# Electron–hole attraction in a polarisable sheet: limits, scaling and crossovers

An electron and a hole in a monolayer channel attract each other through field lines that run partly in the channel and partly in the media around it. Two parameters describe this competition: a screening length $r_0$ for the sheet and a mean permittivity $K$ for the surroundings. The attraction follows a single curve in the variable $Kr/r_0$. This tutorial derives the curve, its two limits with their corrections, and the distances at which one limit gives way to the other. It then puts in numbers for a model of a WS$_2$ monolayer on an SiO$_2$-like oxide.

## 1. Model and conventions

SI units are used, and all fields are static. The sheet is the plane $z=0$. Above and below it lie uniform, isotropic half-spaces of relative permittivity $\varepsilon_1,\varepsilon_2\ge 1$, with mean

$$K=\frac{\varepsilon_1+\varepsilon_2}{2}.$$

The sheet responds linearly, locally and isotropically in its plane. Its dipole moment per area is $\mathbf P_s=\varepsilon_0\chi_s\mathbf E_\parallel$, where $\chi_s$ is a length. The screening length is defined as

$$r_0=\frac{\chi_s}{2},$$

so $r_0$ belongs to the sheet alone and does not contain $K$.

A hole of charge $+e$ sits at the origin. For in-plane wavevector $q$ the potential outside the sheet obeys Laplace's equation, so it varies as $\phi_q e^{-q|z|}$. The polarisation adds the bound charge density $-\nabla\cdot\mathbf P_s$, whose Fourier component is $-\varepsilon_0\chi_s q^2\phi_q$. Gauss's law across the plane gives

$$\varepsilon_0(\varepsilon_1+\varepsilon_2)\,q\,\phi_q=e-2\varepsilon_0r_0q^2\phi_q
\quad\Rightarrow\quad
\phi_q=\frac{e}{2\varepsilon_0\,q\,(K+r_0q)} .$$

An electron at in-plane distance $r$ has the energy $V(r)=-e\phi(r)$, with zero at infinite separation. The angular part of the inverse Fourier transform gives the Bessel function $J_0$:

$$V(r)=-\frac{e^2}{4\pi\varepsilon_0}\int_0^\infty\frac{J_0(qr)}{K+r_0q}\,dq .$$

## 2. Dimensional analysis: one curve for all sheets

The available quantities are $e^2/\varepsilon_0$ (energy times length), the lengths $r$ and $r_0$, and the pure number $K$. Dimensional analysis alone allows an energy $e^2/(4\pi\varepsilon_0r_0)$ times a function of two variables, $r/r_0$ and $K$. The integral says more. With $q=Ku/r_0$ it becomes

$$V(r)=-E_0F(x),\qquad E_0=\frac{e^2}{4\pi\varepsilon_0r_0},\qquad x=\frac{Kr}{r_0},\qquad F(x)=\int_0^\infty\frac{J_0(xu)}{1+u}\,du .$$

The two variables have merged into one. Doubling $K$ has the same effect on $V$ as doubling $r$.

A more convenient form follows from $1/(1+u)=\int_0^\infty e^{-s(1+u)}ds$ and the Laplace transform $\int_0^\infty J_0(xu)e^{-su}du=(x^2+s^2)^{-1/2}$:

$$F(x)=\int_0^\infty\frac{e^{-s}}{\sqrt{x^2+s^2}}\,ds .$$

This has a direct electrostatic reading. In a uniform medium of permittivity $K$, spread the hole's charge along the normal with weight $e^{-s}$ at height $s\,r_0/K$. The total weight is one and the mean height is $r_0/K$. The potential of this line charge in the plane is the potential of the point charge in the screened sheet.

The substitution $s=xt$ turns $F$ into the standard integral for the difference of the Struve function $H_0$ and the Neumann function $Y_0$, so $F=\frac{\pi}{2}(H_0-Y_0)$ and

$$\boxed{V(r)=-\frac{e^2}{8\varepsilon_0r_0}\left[H_0\!\left(\frac{Kr}{r_0}\right)-Y_0\!\left(\frac{Kr}{r_0}\right)\right]}$$

Here $H_0$ is defined by

$$\frac{\pi}{2}H_0(x)=\sum_{k=0}^{\infty}\frac{(-1)^kx^{2k+1}}{[(2k+1)!!]^2}=x-\frac{x^3}{9}+\frac{x^5}{225}-\dots$$

Below, $U=-V$ denotes the positive strength of the attraction.

## 3. Far regime: Coulomb law with a quadrupole correction

For $x\gg1$ the exponential confines $s$ to values well below $x$. Expand the root:

$$\frac{1}{\sqrt{x^2+s^2}}=\frac1x-\frac{s^2}{2x^3}+\frac{3s^4}{8x^5}-\dots$$

With $\int_0^\infty e^{-s}s^m\,ds=m!$ the terms integrate to

$$F(x)=\frac1x-\frac1{x^3}+\frac9{x^5}-\dots$$

In physical variables,

$$U(r)=\frac{e^2}{4\pi\varepsilon_0Kr}\left[1-\left(\frac{r_0}{Kr}\right)^2+\dots\right].$$

The leading term contains no sheet parameter. The sheet enters through the correction, which is the quadrupole term of the line charge in Section 2.

The expansion also supplies bounds. As a function of $s^2$, the inverse root has derivatives of alternating sign, so Taylor's theorem places it between successive partial sums. Therefore, for every $x>0$,

$$\frac1x-\frac1{x^3}<F(x)<\frac1x .$$

The Coulomb law with permittivity $K$ overestimates the attraction at every distance, by less than the fraction $1/x^2$ of the Coulomb value.

## 4. Near regime: logarithm with a linear correction

For $x\ll1$, integrate by parts, using the fact that $\operatorname{asinh}(s/x)$ has the derivative $(x^2+s^2)^{-1/2}$ in $s$:

$$F(x)=\int_0^\infty e^{-s}\operatorname{asinh}\frac sx\,ds .$$

Split the inverse hyperbolic sine into its large-argument form and a remainder:

$$\operatorname{asinh}\frac sx=\ln\frac{2s}{x}+\ln\frac{1+\sqrt{1+x^2/s^2}}{2}.$$

The first part uses $\int_0^\infty e^{-s}\ln s\,ds=-\gamma$, where $\gamma$ is Euler's constant, and gives

$$L(x)=\ln\frac2x-\gamma .$$

In the second part put $s=xv$:

$$F(x)-L(x)=x\int_0^\infty e^{-xv}\ln\frac{1+\sqrt{1+1/v^2}}{2}\,dv .$$

Without the exponential the integral equals 1. The exponential tends to 1 as $x\to0$ and stays below 1 for $x>0$. Two results follow together:

$$F(x)=\ln\frac2x-\gamma+x+\dots,\qquad 0<F(x)-L(x)<x .$$

In physical variables,

$$U(r)=\frac{e^2}{4\pi\varepsilon_0r_0}\left[\ln\frac{2r_0}{Kr}-\gamma+\frac{Kr}{r_0}+\dots\right].$$

The prefactor now contains $r_0$ and no $K$. The surroundings enter the leading term through the additive constant $-E_0\ln K$, which does not depend on $r$ and so exerts no force.

The bare logarithm $L$ vanishes at $x=2e^{-\gamma}$ and is negative beyond, whereas $F$ is positive for every $x$. The bare logarithm must therefore be abandoned before that point.

## 5. Regimes of each parameter

Since $x=Kr/r_0$, each parameter can move the pair from one regime to the other while the remaining two stay fixed.

| Parameter varied | Towards small values | Towards large values |
|---|---|---|
| distance $r$ | logarithm, correction $+Kr/r_0$ in the bracket | Coulomb, relative correction $-(r_0/Kr)^2$ |
| sheet length $r_0$ | Coulomb, relative correction $-(r_0/Kr)^2$ | logarithm, correction $+Kr/r_0$ in the bracket |
| mean permittivity $K$ | logarithm, if $r\ll r_0$ | Coulomb, relative correction $-(r_0/Kr)^2$ |

The condition in the last row arises because $K\ge1$. Lowering $K$ ends at the free-standing sheet, where $x=r/r_0$.

**Local exponents.** Define $n(x)=-d\ln F/d\ln x$. Differentiating $F$ and integrating by parts once gives

$$n(x)=\frac{\displaystyle\int_0^\infty \frac{s\,e^{-s}}{\sqrt{x^2+s^2}}\,ds}{\displaystyle\int_0^\infty \frac{e^{-s}}{\sqrt{x^2+s^2}}\,ds}.$$

From $U=E_0F(Kr/r_0)$ and $E_0\propto1/r_0$, small relative changes obey

$$\frac{\delta U}{U}=-n\,\frac{\delta r}{r}-n\,\frac{\delta K}{K}-(1-n)\,\frac{\delta r_0}{r_0}.$$

The sensitivities to surroundings and sheet add up to one: what one loses, the other gains. The limits are $n\to1/L(x)$ for $x\to0$, which tends to zero, and $n\to1-2/x^2$ for $x\to\infty$.

Between these limits $n$ rises steadily. To see this, write $F=\int_0^\infty e^{-xt}(1+t^2)^{-1/2}dt$ with $x=e^y$ and $t=e^w$. The logarithm of the integrand in $w$ is $-e^{y+w}+w-\frac12\ln(1+e^{2w})$, which is jointly concave in $y$ and $w$. By Prékopa's theorem $\ln F$ is then concave in $y$, so $n$ cannot fall. Since $F$ is analytic for $x>0$ and $n$ is not constant, $n$ increases strictly.

## 6. Where the crossovers lie

"The crossover" needs a criterion, and different criteria give different distances.

**Equal forces.** The leading laws for the force are proportional to $1/x$ nearby and $1/x^2$ far away, with the same prefactor. They meet at $x=1$:

$$r_*=\frac{r_0}{K}.$$

The leading laws for the energy do not meet at all. Their gap $1/x-L(x)$ has its minimum at $x=1$, where it equals $1+\gamma-\ln2=$ 0.884. Looking for the intersection of the two energy curves therefore yields no crossover.

**Best upper bound.** Sections 3 and 4 give two upper bounds on $F$, namely $1/x$ and $L(x)+x$. The difference $L+x-1/x$ has the slope $(1/x-1/2)^2+3/4>0$, so the bounds cross once, at $x_c=$ 0.891. Below $x_c$ the corrected logarithm is the tighter bound, and above it the Coulomb law is.

The full curve $F$ lies furthest below the tighter of its two upper bounds, on the logarithmic scale, where these bounds cross at $x_c=$ 0.891. The plot shows $F(x)$, the Coulomb law $1/x$ and the corrected logarithm $L(x)+x$ against $x=Kr/r_0$, so no separate values of $K$ and $r_0$ need to be fixed. Towards small $x$ the full curve merges with the corrected logarithm, and towards large $x$ with the Coulomb law.

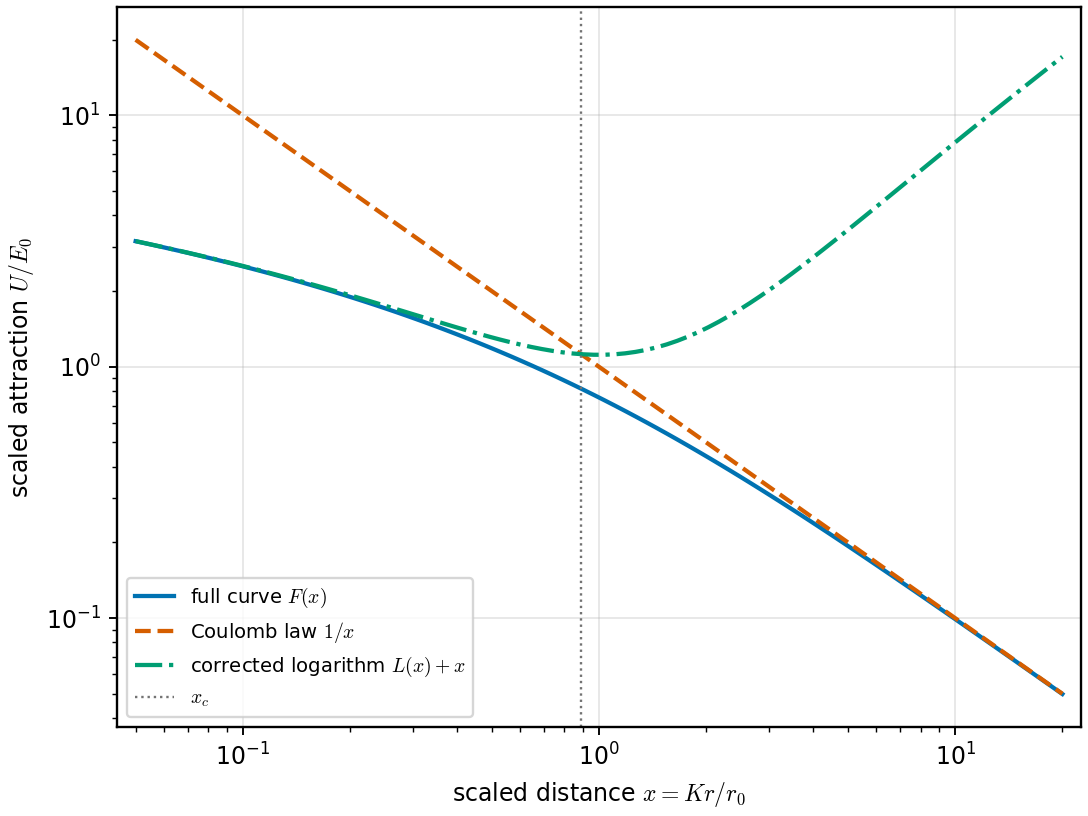

**Equal sensitivity.** The attraction depends equally strongly on $K$ and on $r_0$ when $n=1/2$. Since $n$ increases strictly from 0 to 1, there is one such point. Solving $-2xF'(x)=F(x)$ with the series for $H_0$ gives $x_h=$ 0.291. Below it the sheet matters more, and above it the surroundings do.

**A stated tolerance.** Let $\delta$ be the permitted relative deviation from a leading law. The bounds guarantee the Coulomb law for $x\ge\delta^{-1/2}$. They guarantee the bare logarithm when $x/L(x)\le\delta$, whose limiting case is solved by the Lambert function $W$:

$$x_n=\delta\,W\!\left(\frac{2e^{-\gamma}}{\delta}\right).$$

For $\delta=$ 0.1 the two guaranteed ranges are $x\le$ 0.182 and $x\ge$ 3.16. Between them lies a factor of 17.4 in distance for which neither leading law is guaranteed to this tolerance.

## 7. Numbers for a WS$_2$ monolayer on oxide

The bulk lattice constants of 2H WS$_2$ are $a=$ 3.153 Å and $c=$ 12.323 Å at 300 K (compiled values, arXiv:1605.07067). The label 2H denotes two layers per repeat along $c$, so the model takes the layer thickness $d=c/2=$ 0.616 nm.

The remaining inputs are model parameters. The layer has an assumed in-plane permittivity $\varepsilon_\parallel=$ 14, and the oxide an assumed static permittivity of 4. Vacuum lies above. With an in-plane field that is uniform across the layer, the dipole moment per area is $\varepsilon_0(\varepsilon_\parallel-1)d\,E_\parallel$, hence

$$r_0=\frac{(\varepsilon_\parallel-1)\,d}{2}.$$

This gives $r_0=$ 4.00 nm, $E_0=$ 360 meV and $K=$ 2.50. All energies and crossover distances below are those of this model.

| Criterion | Free-standing, $K=1$ (nm) | On oxide (nm) |
|---|---|---|
| logarithm guaranteed below, $\delta=$ 0.1 | 0.729 | 0.292 |
| equal sensitivity, $x_h$ | 1.17 | 0.467 |
| bounds cross, $x_c$ | 3.57 | 1.43 |
| equal leading forces, $x=1$ | 4.00 | 1.60 |
| Coulomb guaranteed above, $\delta=$ 0.1 | 12.7 | 5.07 |

The oxide divides every crossover distance by $K$.

The attraction at four separations on the oxide is as follows.

| $r$ (nm) | $x$ | $U$ (meV) | Coulomb $E_0/x$ (meV) | $E_0(L+x)$ (meV) | $n$ |
|---|---|---|---|---|---|
| 1 | 0.624 | 372 | 576 | 436 | 0.627 |
| 2 | 1.25 | 231 | 288 | 411 | 0.755 |
| 5 | 3.12 | 108 | 115 | 755 | 0.899 |
| 10 | 6.24 | 56.3 | 57.6 | 1630 | 0.962 |

Both approximate columns exceed $U$ in each row, as the bounds require. The last column gives the sensitivity of $U$ to relative changes of $K$, and $1-n$ gives that to relative changes of $r_0$. At 1 nm, a 1% increase in $K$ lowers $U$ by 0.627 % to first order, and a 1% increase in $r_0$ lowers it by 0.373 %.

**Is the logarithmic regime within reach?** The zero-thickness sheet presupposes separations larger than $d$, and the smooth in-plane response presupposes separations larger than $a$. Take $r=d$ as the lower end of the model. There

$$x=\frac{Kd}{r_0}=\frac{2K}{\varepsilon_\parallel-1},$$

from which the thickness has cancelled. A range dominated by the sheet, $n<1/2$, exists above this lower end if

$$K<\frac{x_h(\varepsilon_\parallel-1)}{2}.$$

For the assumed layer the right-hand side is 1.89. The free-standing sheet meets the condition. The sheet on oxide does not: its equal-sensitivity distance is shorter than $d$, and its guaranteed logarithmic range ends below the lattice constant $a$. Under vacuum, the substrate permittivity would have to stay below $2K-1=$ 2.79 to leave a sheet-dominated range.

**What does the oxide change?** Moving the free-standing sheet onto the oxide lowers the attraction by

$$\Delta U=E_0\left[F\!\left(\frac r{r_0}\right)-F\!\left(\frac{Kr}{r_0}\right)\right].$$

For $r\to0$ the formula tends to the constant $E_0\ln K=$ 329 meV. At 1 nm the full curve gives 244 meV. For $r\to\infty$ the attraction is instead divided by $K$. 

## 8. Working procedure

1. Compute $r_0=(\varepsilon_\parallel-1)d/2$ for the layer and $K=(\varepsilon_1+\varepsilon_2)/2$ for its surroundings.
2. Form $x=Kr/r_0$, and check that $r$ exceeds both $d$ and $a$.
3. For $x\ge\delta^{-1/2}$ use the Coulomb law with permittivity $K$; its relative error is below $\delta$.
4. For $x\le x_n$ use the bare logarithm, with the same tolerance.
5. In between, evaluate $F(x)$ from its integral or from $H_0-Y_0$.
6. Use $n(x)$ to divide the effort between the two inputs: $n$ weights the relative uncertainty of $K$, and $1-n$ weights that of $r_0$.